# Shape of the dopant threshold distribution in linear response

I take an n-channel bulk MOSFET with a square gate of side $L$ and area $A=L^2$. Depth $x$ runs from the oxide interface into the p-type substrate. The acceptors have mean density $N$, are all ionised, and sit at random independent positions. I write $q$ for the elementary charge, $C$ for the oxide capacitance per area and $\varepsilon_s$ for the substrate permittivity.

My premises are these:

- The depletion layer has a sharp edge and holds no mobile charge, and the field and potential vanish at the edge.
- Threshold is reached at a fixed surface potential $\psi_T$, and the flat-band voltage $V_{FB}$ is fixed.
- Each dopant acts as a charge sheet spread evenly over the gate area.
- The threshold voltage responds to first order in the deviation of the dopant density from $N$.

I use cumulants $\kappa_n$, defined by $\ln\langle e^{tS}\rangle=\sum_{n\ge1}\kappa_n t^n/n!$. The skewness is $\gamma_1=\kappa_3/\kappa_2^{3/2}$ and the excess kurtosis is $\gamma_2=\kappa_4/\kappa_2^2$. Both vanish for a normal distribution.

## Problem 1: the weight of one dopant

Add a sheet of $s$ acceptors per area at depth $x$ to the uniform layer. By how much does the threshold voltage move, to first order in $s$? Use the answer to write the threshold deviation of a device as a sum over its dopants.

### Solution

For a dopant density $n(x')$, two integrations of Poisson's equation from the depletion edge $W$ to the interface give

$$\psi_T=\frac{q}{\varepsilon_s}\int_0^W x'\,n(x')\,dx' .$$

The uniform layer has edge $W_d$, so $NW_d^2/2=\varepsilon_s\psi_T/q$. With the extra sheet at $x<W_d$, the same surface potential requires

$$\frac{NW^2}{2}+s\,x=\frac{NW_d^2}{2},\qquad W=\sqrt{W_d^2-\frac{2sx}{N}} .$$

The edge therefore retreats when I add charge. The threshold voltage is

$$V_T=V_{FB}+\psi_T+\frac{q}{C}\,(NW+s),$$

and its derivative at $s=0$ is

$$\left.\frac{dV_T}{ds}\right|_{s=0}=\frac{q}{C}\left(1-\frac{x}{W_d}\right).$$

The 1 is the added charge itself. The term $-x/W_d$ is the charge lost at the retreating edge. A sheet at the interface has no lever arm in the potential, so it keeps its full weight. A sheet at the edge is compensated completely.

One dopant has $s=1/A$, so its weight is

$$g(x)=g_0\left(1-\frac{x}{W_d}\right),\qquad g_0=\frac{q}{CA}.$$

For a whole device the density deviation is $\delta n(x)=\frac1A\sum_i\delta(x-x_i)-N$. First-order responses add, which gives

$$\delta V_T=\sum_i g(x_i)-\frac{q}{C}\int_0^{W_d}N\left(1-\frac{x}{W_d}\right)dx .$$

The sum runs over dopants with $0<x_i<W_d$. A density deviation beyond $W_d$ could enter through the movement of the edge, but that contribution is a product of two deviations and is second order.

With $M=NAW_d$, the mean number of dopants in the layer, the integral term equals $Mg_0/2$. I define

$$S=\sum_i g(x_i),\qquad \delta V_T=S-\frac{Mg_0}{2}.$$

The subtraction is a constant. It changes the first cumulant and leaves all higher ones alone, so I can study $S$.

## Problem 2: the generating function of a Poisson sum

The number $K$ of dopants in the layer is Poisson distributed with mean $M$. Given $K$, the depths are independent and uniform on $(0,W_d)$. Find $\ln\langle e^{tS}\rangle$ and express every cumulant of $S$ through an average over one dopant.

### Solution

I first hold $K$ fixed. The terms of $S$ are then independent, so the average of the exponential factorises:

$$\langle e^{tS}\mid K\rangle=z^K,\qquad z=\langle e^{tg}\rangle=\frac{1}{W_d}\int_0^{W_d}e^{tg(x)}\,dx .$$

The weight is bounded, so $z$ is finite for every real $t$. Averaging over the Poisson number gives

$$\langle e^{tS}\rangle=\sum_{K=0}^{\infty}e^{-M}\frac{M^K}{K!}\,z^K=e^{M(z-1)} .$$

The logarithm is therefore

$$\ln\langle e^{tS}\rangle=M\left(\langle e^{tg}\rangle-1\right)=M\sum_{n\ge1}\langle g^n\rangle\frac{t^n}{n!}.$$

Comparing powers of $t$, I read off

$$\kappa_n=M\,\langle g^n\rangle .$$

The right side contains raw moments of the single-dopant weight, not central ones. This is the mark of the fluctuating number: even if every dopant had the same weight $g_0$, the variance would be $Mg_0^2$ and not zero.

## Problem 3: cumulants for the linear weight

Insert the weight of Problem 1. Find $\kappa_n$ for all $n\ge1$, and confirm it from the closed form of the generating function.

### Solution

I set $v=1-x/W_d$. When $x$ is uniform on $(0,W_d)$, $v$ is uniform on $(0,1)$, and $g=g_0v$. Then

$$\langle g^n\rangle=g_0^n\int_0^1v^n\,dv=\frac{g_0^n}{n+1},\qquad
\boxed{\kappa_n=\frac{M\,g_0^n}{n+1}} .$$

For the confirmation I do the integral over the exponential first:

$$\ln\langle e^{tS}\rangle=M\left(\frac{e^{g_0t}-1}{g_0t}-1\right).$$

The exponential series gives $(e^{y}-1)/y=\sum_{n\ge0}y^n/(n+1)!$ with $y=g_0t$. The coefficient of $t^n$ is $Mg_0^n/(n+1)!$, and multiplication by $n!$ returns $Mg_0^n/(n+1)$.

The four cumulants I need are

$$\kappa_1=\frac{Mg_0}{2},\quad \kappa_2=\frac{Mg_0^2}{3},\quad \kappa_3=\frac{Mg_0^3}{4},\quad \kappa_4=\frac{Mg_0^4}{5}.$$

The first one equals the constant subtracted in Problem 1, so $\langle\delta V_T\rangle=0$. The second gives the standard deviation $\sigma=g_0\sqrt{M/3}$.

## Problem 4: skewness and excess kurtosis

Form the two shape numbers. Which device parameters survive in them, and how are the two numbers related?

### Solution

For the skewness I divide the third cumulant by the cube of the standard deviation:

$$\gamma_1=\frac{Mg_0^3/4}{(Mg_0^2/3)^{3/2}}=\frac{3^{3/2}}{4}\,M^{1-3/2},
\qquad \boxed{\gamma_1=\frac{3\sqrt3}{4\sqrt M}} .$$

For the excess kurtosis I divide the fourth cumulant by the squared variance:

$$\gamma_2=\frac{Mg_0^4/5}{(Mg_0^2/3)^2},
\qquad \boxed{\gamma_2=\frac{9}{5M}} .$$

The scale $g_0$ cancels in both. The oxide capacitance sets the width of the distribution in volts and has no say in its shape. At fixed $M$ the depletion width and the substrate permittivity drop out as well.

Since $M$ is the one parameter left, I can eliminate it. From $\gamma_1^2=27/(16M)$ follows

$$\gamma_2=\frac{16}{15}\,\gamma_1^2 .$$

This relation serves as a test on simulated thresholds that needs no knowledge of the doping. A pair $(\gamma_1,\gamma_2)$ off this curve, beyond its sampling error, contradicts at least one of the premises.

Both numbers are positive. They tend to zero as $M$ grows, the skewness as $M^{-1/2}$ and the excess kurtosis as $M^{-1}$.

This approach to the normal shape is plotted as the probability density of $\delta V_T/\sigma$ for $M=$ 10 and $M=$ 170, computed from the generating function of Problem 3 at imaginary $t$, together with the normal density. For the smaller $M$ the peak lies below the mean and the upper tail is the heavier one. For the larger $M$ the curve almost coincides with the normal one.

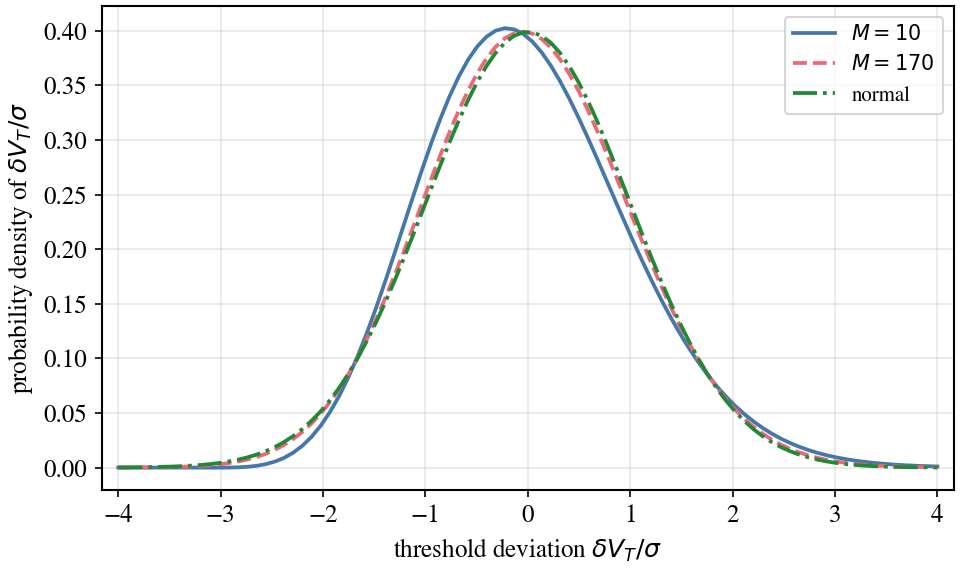

## Problem 5: what a fixed dopant count would do

Suppose a simulation places the same number $M$ of dopants, now a positive integer, in every device and randomises their depths alone. Find the standard deviation, skewness and excess kurtosis. Then restore the Poisson number and recover the third and fourth cumulants by this second route.

### Solution

I measure $S$ in units of $g_0$, so each dopant contributes a uniform $v$ on $(0,1)$. Its mean is $1/2$, its variance is $1/12$, and its third cumulant is zero because the distribution is symmetric about $1/2$. The fourth cumulant is

$$\int_0^1\left(v-\tfrac12\right)^4dv-3\left(\tfrac1{12}\right)^2=\frac1{80}-\frac1{48}=-\frac1{120}.$$

Cumulants of independent terms add. For a fixed count $M$ this gives

$$\sigma_{\rm fix}=g_0\sqrt{\frac{M}{12}}=\frac{\sigma}{2},\qquad \gamma_{1,\rm fix}=0,\qquad
\gamma_{2,\rm fix}=-\frac{M/120}{(M/12)^2}=-\frac{6}{5M}.$$

A fixed count thus halves the standard deviation, removes the skewness and reverses the sign of the excess kurtosis. A simulation that means to sample Poisson dopants has to draw the number afresh for each device.

Now I let $K$ fluctuate. Given $K$, the sum has mean $K/2$, variance $K/12$, zero third central moment and fourth central moment $K^2/48-K/120$. I write $a=(K-M)/2$ for the distance of the conditional mean from the overall mean. The third central moment of $S/g_0$ is

$$\left\langle a^3+3a\,\frac{K}{12}\right\rangle=\frac{\langle(K-M)^3\rangle}{8}+\frac{\langle(K-M)K\rangle}{8}=\frac M8+\frac M8=\frac M4 .$$

I used the Poisson results $\langle(K-M)^3\rangle=M$ and $\langle(K-M)K\rangle=\langle(K-M)^2\rangle=M$. Half of the third cumulant comes from the skewness of the count. The other half arises because devices with more dopants have both a higher conditional mean and a larger conditional variance.

The fourth central moment follows in the same way:

$$\left\langle a^4+6a^2\frac{K}{12}+\frac{K^2}{48}-\frac{K}{120}\right\rangle
=\frac{M+3M^2}{16}+\frac{M+M^2}{8}+\frac{M+M^2}{48}-\frac{M}{120}.$$

The terms in $M^2$ add to $M^2/3$, and the terms in $M$ add to $M/5$. Subtracting three times the squared variance, $3(M/3)^2=M^2/3$, leaves $M/5$. Both cumulants agree with Problem 3.

## Problem 6: dopants assigned to mesh layers

A simulator divides the depletion layer into $J$ equal layers and gives each dopant the weight at the midpoint of its layer. How do the skewness and excess kurtosis change?

### Solution

The rule of Problem 2 still holds, since it needs nothing about the form of the weight. The integral over $v$ becomes a midpoint sum over $v_j=(2j-1)/(2J)$ with $j=1,\dots,J$:

$$\frac1J\sum_jv_j^2=\frac13-\frac1{12J^2},\qquad
\frac1J\sum_jv_j^3=\frac14-\frac1{8J^2},$$

$$\frac1J\sum_jv_j^4=\frac15-\frac1{6J^2}+\frac7{240J^4}.$$

Dividing the mesh values of $\gamma_1$ and $\gamma_2$ by the continuous ones, I get

$$r_1=\frac{1-\frac{1}{2J^2}}{\left(1-\frac1{4J^2}\right)^{3/2}},\qquad
r_2=\frac{1-\frac{5}{6J^2}+\frac{7}{48J^4}}{\left(1-\frac1{4J^2}\right)^2}.$$

For large $J$ these expand to

$$r_1=1-\frac1{8J^2}+O(J^{-4}),\qquad r_2=1-\frac1{3J^2}+O(J^{-4}).$$

The mesh error is second order in the layer thickness. Its leading term lowers both shape numbers.

The case $J=1$ checks the formulas. All dopants then carry the same weight $g_0/2$, so $S$ is a scaled Poisson number with skewness $1/\sqrt M$ and excess kurtosis $1/M$. The ratios to the continuous values should be $4/(3\sqrt3)$ and $5/9$, and inserting $J=1$ into $r_1$ and $r_2$ gives these two values.

## Problem 7: how many devices reveal the shape

I simulate $n$ independent devices and standardise each sum as $Z=(S-\kappa_1)/\sigma$, with $\kappa_1$ and $\sigma$ taken from Problem 3. Find estimators whose expectations are $\gamma_1$ and $\gamma_2$. How large must $n$ be for each expectation to equal two standard deviations of the noise that a normal distribution would produce?

### Solution

I average two Hermite polynomials over the sample:

$$G_1=\frac1n\sum_{i=1}^n(Z_i^3-3Z_i),\qquad G_2=\frac1n\sum_{i=1}^n(Z_i^4-6Z_i^2+3).$$

By construction $\langle Z\rangle=0$ and $\langle Z^2\rangle=1$, while $\langle Z^3\rangle=\gamma_1$ and $\langle Z^4\rangle=\gamma_2+3$. Hence $\langle G_1\rangle=\gamma_1$ and $\langle G_2\rangle=\gamma_2+3-6+3=\gamma_2$.

For a normal $Z$ both expectations vanish. The even moments of orders 2, 4, 6 and 8 are $1$, $3$, $15$ and $105$, so the single-device variances are

$$\langle(Z^3-3Z)^2\rangle=15-18+9=6,$$

$$\langle(Z^4-6Z^2+3)^2\rangle=105-180+126-36+9=24 .$$

The noise of the averages is $\sqrt{6/n}$ and $\sqrt{24/n}$. Setting $\gamma_1=2\sqrt{6/n_1}$ and $\gamma_2=2\sqrt{24/n_2}$ yields

$$n_1=\frac{24}{\gamma_1^2},\qquad n_2=\frac{96}{\gamma_2^2}.$$

With Problem 4, $n_1$ grows as $M$ and $n_2$ as $M^2$. A larger device needs a larger sample to show its departure from a normal distribution, and the kurtosis requirement climbs faster.

## Problem 8: the square device of side 35 nm

Apply the results to a square bulk MOSFET with $L=$ 35 nm and a mean of $M=$ 170 dopants in its depletion layer. For the voltage scale, take a model oxide with an assumed thickness of 1 nm and an assumed relative permittivity of 4. For the mesh question, take an assumed number of 5 layers.

### Solution

**Shape.** The two shape numbers need $M$ alone:

$$\gamma_1=\frac{3\sqrt3}{4\sqrt M},\qquad \gamma_2=\frac{9}{5M}.$$

I obtain a skewness of 0.0996 and an excess kurtosis of 0.0106. As a check I summed the conditional moments of Problem 5 numerically over the Poisson distribution at this $M$, and the sums reproduce both values.

**Voltage scale.** The oxide capacitance per area is $C=\varepsilon_{ox}\varepsilon_0/t_{ox}$, with $\varepsilon_{ox}$ the relative permittivity and $t_{ox}$ the thickness. One dopant at the interface shifts the threshold by

$$g_0=\frac{q\,t_{ox}}{\varepsilon_{ox}\varepsilon_0L^2},$$

which is 3.69 mV. The standard deviation $g_0\sqrt{M/3}$ is 27.8 mV. These two voltages belong to the assumed oxide. Doubling $t_{ox}$ would double both and leave the shape numbers as they are.

**Fixed count.** With the number of dopants frozen at $M$, the standard deviation would fall to 13.9 mV. The skewness would be zero and the excess kurtosis would be −0.00706.

**Mesh.** With 5 layers, midpoint assignment lowers the skewness by 0.511 percent and the excess kurtosis by 1.35 percent.

**Sample size.** The two-standard-deviation criterion of Problem 7 asks for about 2420 devices for the skewness and about 8.56 × 10⁵ devices for the excess kurtosis.

| Quantity | Poisson count | Fixed count |
|---|---|---|
| Standard deviation (mV) | 27.8 | 13.9 |
| Skewness | 0.0996 | 0 |
| Excess kurtosis | 0.0106 | −0.00706 |

**Scaling.** If I halve the side of the gate at the same doping and depletion width, $M$ falls to a quarter. The skewness then doubles to 0.199, and the excess kurtosis rises fourfold to 0.0424.

The sign of the skewness refers to the n-channel convention, in which an added acceptor raises $V_T$. The third central moment of the threshold voltage is positive: cubed deviations towards high thresholds outweigh those towards low ones.